\section{Nitrogen demand of a purged load lock}

\subsection{Conventions and result}

A load lock of fixed volume $V$ holds an ideal gas at temperature $T$. The total amount is $N=PV/RT$. The gas to be diluted, here oxygen, has amount $m$ and mole fraction $x=m/N$. Pure nitrogen takes $x$ from $x_0$ to $x_f$. The dilution factor is
\begin{equation}
Y=\frac{x_0}{x_f}>1 .
\end{equation}
The demand $G$ is the amount of nitrogen admitted from the supply, in moles. Gas leaving the vessel has the composition of the gas inside.

Three procedures are compared. Each starts and ends at the same \emph{rest pressure} $P$, with rest amount $N_0=PV/RT$.
\begin{itemize}
\item \emph{Pressure purging}: admit nitrogen from $P_L$ up to $P_H$, then vent back to $P_L$. Rest pressure: $P=P_L$.
\item \emph{Vacuum purging}: pump from $P_H$ down to $P_L$, then refill with nitrogen to $P_H$. Rest pressure: $P=P_H$.
\item \emph{Sweep purging}: admit nitrogen and withdraw mixed gas at equal molar rates, at constant $P$.
\end{itemize}

For $n$ equal cycles the demands are
\begin{equation}
G_p=\frac{nP_LV}{RT}\left(Y^{1/n}-1\right),\qquad
G_v=\frac{nP_HV}{RT}\left(1-Y^{-1/n}\right),
\label{eq:cyc}
\end{equation}
and the well-mixed sweep needs
\begin{equation}
G_s=\frac{PV}{RT}\ln Y .
\label{eq:sweep}
\end{equation}
At a common rest pressure and fixed $Y$,
\begin{equation}
G_v<G_s<G_p,\qquad \lim_{n\to\infty}G_v=\lim_{n\to\infty}G_p=G_s .
\label{eq:order}
\end{equation}
The common rest pressure matters: $G_p$ tends to the sweep value at $P_L$, and $G_v$ to the sweep value at $P_H$.

\subsection{Route A: balances between turning states}

This route compares amounts before and after each step. It uses no differential equation.

\paragraph{Pressure cycle.} Write $N_L$ and $N_H$ for the amounts at $P_L$ and $P_H$. Admission leaves $m$ unchanged and raises the total from $N_L$ to $N_H$, so
\begin{equation}
x'=\frac{m}{N_H}=x\,\frac{N_L}{N_H}.
\end{equation}
Venting removes gas of fraction $x'$ and leaves $x'$ unchanged. One cycle thus divides $x$ by $N_H/N_L$.

\paragraph{Vacuum cycle.} Pumping leaves $x$ unchanged and reduces the total to $N_L$. The remaining oxygen is $xN_L$. Refilling restores the total $N_H$ without adding oxygen, so again
\begin{equation}
x'=x\,\frac{N_L}{N_H}.
\end{equation}

\paragraph{Demand.} After $n$ equal cycles of either kind,
\begin{equation}
Y=\left(\frac{N_H}{N_L}\right)^n,\qquad G=n(N_H-N_L).
\label{eq:balance}
\end{equation}
Pressure purging fixes $N_L=N_0$. Hence $N_H=N_0Y^{1/n}$ and
\begin{equation}
G_p=nN_0\left(Y^{1/n}-1\right).
\end{equation}
Vacuum purging fixes $N_H=N_0$. Hence $N_L=N_0Y^{-1/n}$ and
\begin{equation}
G_v=nN_0\left(1-Y^{-1/n}\right).
\end{equation}
Inserting $N_0=P_LV/RT$ and $N_0=P_HV/RT$ respectively gives \eqref{eq:cyc}.

\paragraph{Sweep.} Divide the total demand $G$ into $k$ equal parcels, with $k>G/N_0$, and set $a=G/(kN_0)<1$. Let $x$ and $x'$ be the fractions before and after one parcel has entered and an equal amount of mixed gas has left.

During the parcel the fraction never rises: pure nitrogen lowers it, and the outflow leaves it unchanged. The outflow therefore has a fraction between $x'$ and $x$ throughout. The oxygen removed is $N_0(x-x')$, and the gas removed is $aN_0$, so
\begin{equation}
a x'\le x-x'\le a x .
\end{equation}
Rearranged,
\begin{equation}
1-a\le\frac{x'}{x}\le\frac{1}{1+a}.
\end{equation}
Multiplication over all $k$ parcels gives
\begin{equation}
\left(1-\frac{G}{kN_0}\right)^k\le\frac1Y\le
\left(1+\frac{G}{kN_0}\right)^{-k}.
\label{eq:bracket}
\end{equation}
Both outer terms tend to $e^{-G/N_0}$ as $k\to\infty$. The middle term does not depend on $k$, hence $Y=e^{G/N_0}$ and $G_s=N_0\ln Y$.

\paragraph{Order and limit.} Put
\begin{equation}
s=\frac{\ln Y}{n}>0,\qquad Y^{1/n}=e^s .
\end{equation}
At equal $N_0$ the demands relative to the sweep are
\begin{equation}
\frac{G_p}{G_s}=\frac{e^s-1}{s},\qquad
\frac{G_v}{G_s}=\frac{1-e^{-s}}{s}.
\end{equation}
The inequality $e^z>1+z$, valid for real $z\ne0$, gives $e^s-1>s$ with $z=s$ and $1-e^{-s}<s$ with $z=-s$. This is the order in \eqref{eq:order}. The exponential series gives
\begin{equation}
\frac{G_p}{G_s}=1+\frac{s}{2}+\frac{s^2}{6}+\cdots,\qquad
\frac{G_v}{G_s}=1-\frac{s}{2}+\frac{s^2}{6}-\cdots .
\end{equation}
As $n\to\infty$ at fixed $Y$, $s\to0$ and both ratios tend to 1.

The approach is monotonic. The first series has positive coefficients, so $G_p$ falls as $n$ rises. For the second ratio,
\begin{equation}
\frac{d}{ds}\,\frac{1-e^{-s}}{s}
=\frac{(1+s)e^{-s}-1}{s^2}<0,
\end{equation}
because $1+s<e^s$. Since $s$ falls with $n$, $G_v$ rises.

The pressure-purging curve climbs away from the sweep line faster than the vacuum-purging curve drops below it. Plotted are the ratios $G_p/G_s$ and $G_v/G_s$ against $s=(\ln Y)/n$, at equal rest amount $N_0$. More cycles at fixed $Y$ mean moving to the left, where both curves meet the sweep line.

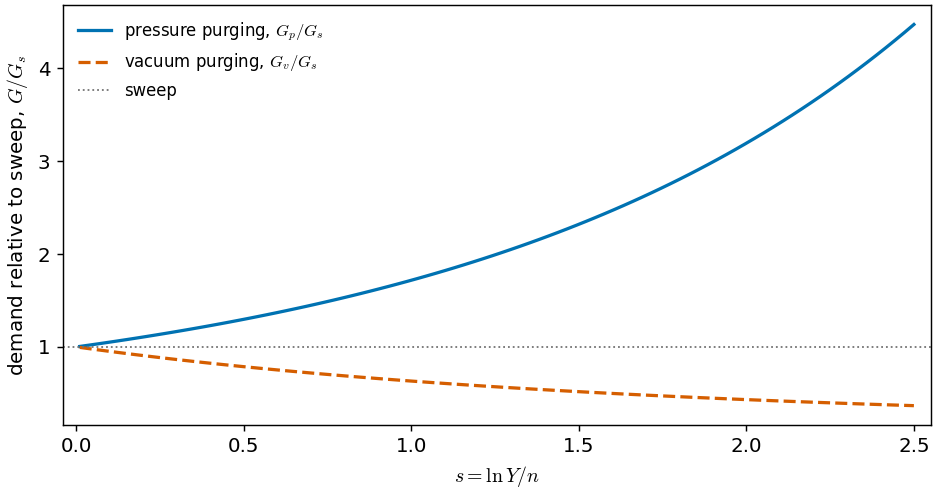

\subsection{Route B: one integral for every schedule}

This route follows the vessel in time. Nitrogen enters at molar rate $\alpha(t)\ge0$ and mixed gas leaves at molar rate $\beta(t)\ge0$. The balances are
\begin{equation}
\frac{dN}{dt}=\alpha-\beta,\qquad
\frac{dm}{dt}=-\beta\,\frac{m}{N}.
\end{equation}
Since $\ln x=\ln m-\ln N$,
\begin{equation}
\frac{d\ln x}{dt}=-\frac{\beta}{N}-\frac{\alpha-\beta}{N}
=-\frac{\alpha}{N}.
\end{equation}
The outlet rate has cancelled. Integration over the whole purge yields
\begin{equation}
\ln Y=\int\frac{\alpha}{N}\,dt,\qquad G=\int\alpha\,dt .
\label{eq:purge}
\end{equation}
Each mole of nitrogen contributes $1/N$ to $\ln Y$, where $N$ is the amount in the vessel when that mole enters.

\paragraph{Sweep.} Here $N=N_0$ throughout, and \eqref{eq:purge} gives $\ln Y=G_s/N_0$. This is \eqref{eq:sweep}.

\paragraph{Cycles.} During venting or pumping $\alpha=0$, so $\ln x$ stays constant. During admission $\beta=0$ and $\alpha\,dt=dN$. For either kind of cycle, the $n$ admissions give
\begin{equation}
\ln Y=n\int_{N_L}^{N_H}\frac{dN}{N}=n\ln\frac{N_H}{N_L},
\qquad G=n(N_H-N_L).
\end{equation}
Division of the second relation by the first gives
\begin{equation}
G=\Lambda\ln Y,\qquad
\Lambda=\frac{N_H-N_L}{\ln(N_H/N_L)} .
\label{eq:logmean}
\end{equation}
A cyclic purge therefore needs as much nitrogen as a sweep held at the logarithmic mean $\Lambda$ of the two turning amounts.

For pressure purging, $N_L=N_0$ and $\ln(N_H/N_L)=(\ln Y)/n$ give $N_H=N_0Y^{1/n}$. Equation \eqref{eq:logmean} becomes
\begin{equation}
G_p=\frac{N_0(Y^{1/n}-1)}{(\ln Y)/n}\,\ln Y
=nN_0\left(Y^{1/n}-1\right).
\end{equation}
For vacuum purging, $N_H=N_0$ and $N_L=N_0Y^{-1/n}$ give
\begin{equation}
G_v=\frac{N_0(1-Y^{-1/n})}{(\ln Y)/n}\,\ln Y
=nN_0\left(1-Y^{-1/n}\right).
\end{equation}
With $N_0=PV/RT$ these are the two demands in \eqref{eq:cyc}.

\paragraph{Order and limit.} The reciprocal of $\Lambda$ is an average:
\begin{equation}
\frac1\Lambda=\frac{1}{N_H-N_L}\int_{N_L}^{N_H}\frac{dN}{N}.
\end{equation}
Hence $N_L<\Lambda<N_H$. Multiplication by $\ln Y$ gives, for the two procedures,
\begin{equation}
G_s<G_p<Y^{1/n}G_s,\qquad
Y^{-1/n}G_s<G_v<G_s .
\end{equation}
This proves the order. At fixed $Y$, $Y^{\pm1/n}\to1$ as $n\to\infty$, and the bounds force both demands to $G_s$.

\paragraph{Refill with the pump line partly open.} Let a constant share $\theta$ of the nitrogen inflow rate be matched by outflow during refill: $\beta=\theta\alpha$, with $0\le\theta<1$. Then $\alpha\,dt=dN/(1-\theta)$. Both integrals in \eqref{eq:purge} grow by the factor $1/(1-\theta)$ per cycle, so their ratio remains $\Lambda$. At fixed turning pressures the open line changes the dilution per cycle, while the nitrogen needed per unit of $\ln Y$ stays the same.

\subsection{What each route assumes}

\paragraph{Shared premises.} The volume is fixed and the gas is ideal. There is no leak, outgassing, adsorption or reaction. The outlet removes gas at the mean composition of the vessel, so mixing is complete before each discharge and the pump does not select between species. During a sweep, mixing keeps pace with the flow.

Temperature enters when amounts are converted to pressures. The gas has temperature $T$ at each turning state where a pressure is read. It may differ from $T$ between those states in a cyclic purge.

\paragraph{Route A.} The cyclic part needs the amounts at turning states and the fixed composition during discharge. It needs no flow rates. Equality of cycles enters when the product of the pressure ratios is written as an $n$th power. The sweep part needs constant $N_0$, a fraction that never rises, and the limit $(1+z/k)^k\to e^z$.

Unequal cycles show what the equality premise does. With ratios $r_i=N_H/N_L$ in cycle $i$ and a common rest amount, $Y=\prod r_i$ and
\begin{equation}
G_p=N_0\sum_{i=1}^n(r_i-1),\qquad
G_v=N_0\sum_{i=1}^n\left(1-\frac1{r_i}\right).
\end{equation}
The inequality of arithmetic and geometric means gives $\sum r_i\ge nY^{1/n}$ and $\sum1/r_i\ge nY^{-1/n}$. At fixed $n$ and $Y$, equal cycles therefore minimise the demand of pressure purging and maximise that of vacuum purging.

\paragraph{Route B.} The amounts must be continuous and piecewise differentiable in time, with $N>0$, and the outlet composition must equal $m/N$ whenever gas leaves. Equation \eqref{eq:purge} needs neither equal cycles nor separate filling and discharge. Those premises enter when the integral is evaluated for \eqref{eq:cyc}.

\paragraph{Purity of the supply.} Both routes set the oxygen fraction of the nitrogen supply to zero. If it is $x_s<x_f$, a cycle with $r=N_H/N_L$ gives
\begin{equation}
x'=\frac{x+(r-1)x_s}{r},\qquad
x'-x_s=\frac{x-x_s}{r}.
\end{equation}
For a sweep, the balance of Route B becomes $dx/dt=-(\alpha/N)(x-x_s)$. In both cases the demand formulas hold with $Y$ replaced by $(x_0-x_s)/(x_f-x_s)$.

\subsection{Load lock in numbers}

Take an exercise load lock with $V=$ 0.02 m$^3$, $T=$ 298 K and rest pressure 100 kPa. Oxygen is to fall from mole fraction 0.2 to 0.0002. Then $Y=$ 1000, the rest amount is $N_0=$ 0.807 mol, and a sweep needs
\begin{equation}
G_s=N_0\ln Y=\text{5.58 mol}.
\end{equation}

Vacuum purging pumps down to $PY^{-1/n}$. Pressure purging of an equal model volume, starting from the same rest pressure, fills up to $PY^{1/n}$. All pressures are absolute.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & pump to (kPa) & $G_v$ (mol) & fill to (kPa) & $G_p$ (mol)\\
\hline
3 & 10 & 2.18 & 1000 & 21.8\\
4 & 17.8 & 2.65 & 562 & 14.9\\
6 & 31.6 & 3.31 & 316 & 10.5\\
9 & 46.4 & 3.89 & 215 & 8.39\\
\hline
\end{tabular}
\end{center}

The vacuum column rises towards $G_s$ and the pressure column falls towards it. In each row
\begin{equation}
\frac{G_p}{G_v}=\frac{Y^{1/n}-1}{1-Y^{-1/n}}=Y^{1/n},
\end{equation}
which is 10 for $n=3$.

\paragraph{Same pressure swing.} The difference between the columns comes from the common rest pressure. If both procedures instead work between the same $P_L$ and $P_H$, \eqref{eq:balance} gives both the same demand, $n(P_H-P_L)V/RT$, for the same $Y$. By \eqref{eq:logmean}, this demand lies between the sweep demands at $P_L$ and at $P_H$.

\paragraph{Given pump-down pressure.} Let the pump stop at 20 kPa. The ratio per cycle is $r=P_H/P_L=$ 5, and the number of cycles must satisfy
\begin{equation}
n\ge\frac{\ln Y}{\ln r}=\text{4.29}.
\end{equation}
Five complete cycles are needed. They dilute by 3125, more than the required $Y$, and use
\begin{equation}
G=5N_0\left(1-\frac1r\right)=\text{3.23 mol}.
\end{equation}
This is less than the sweep demand for the required $Y$.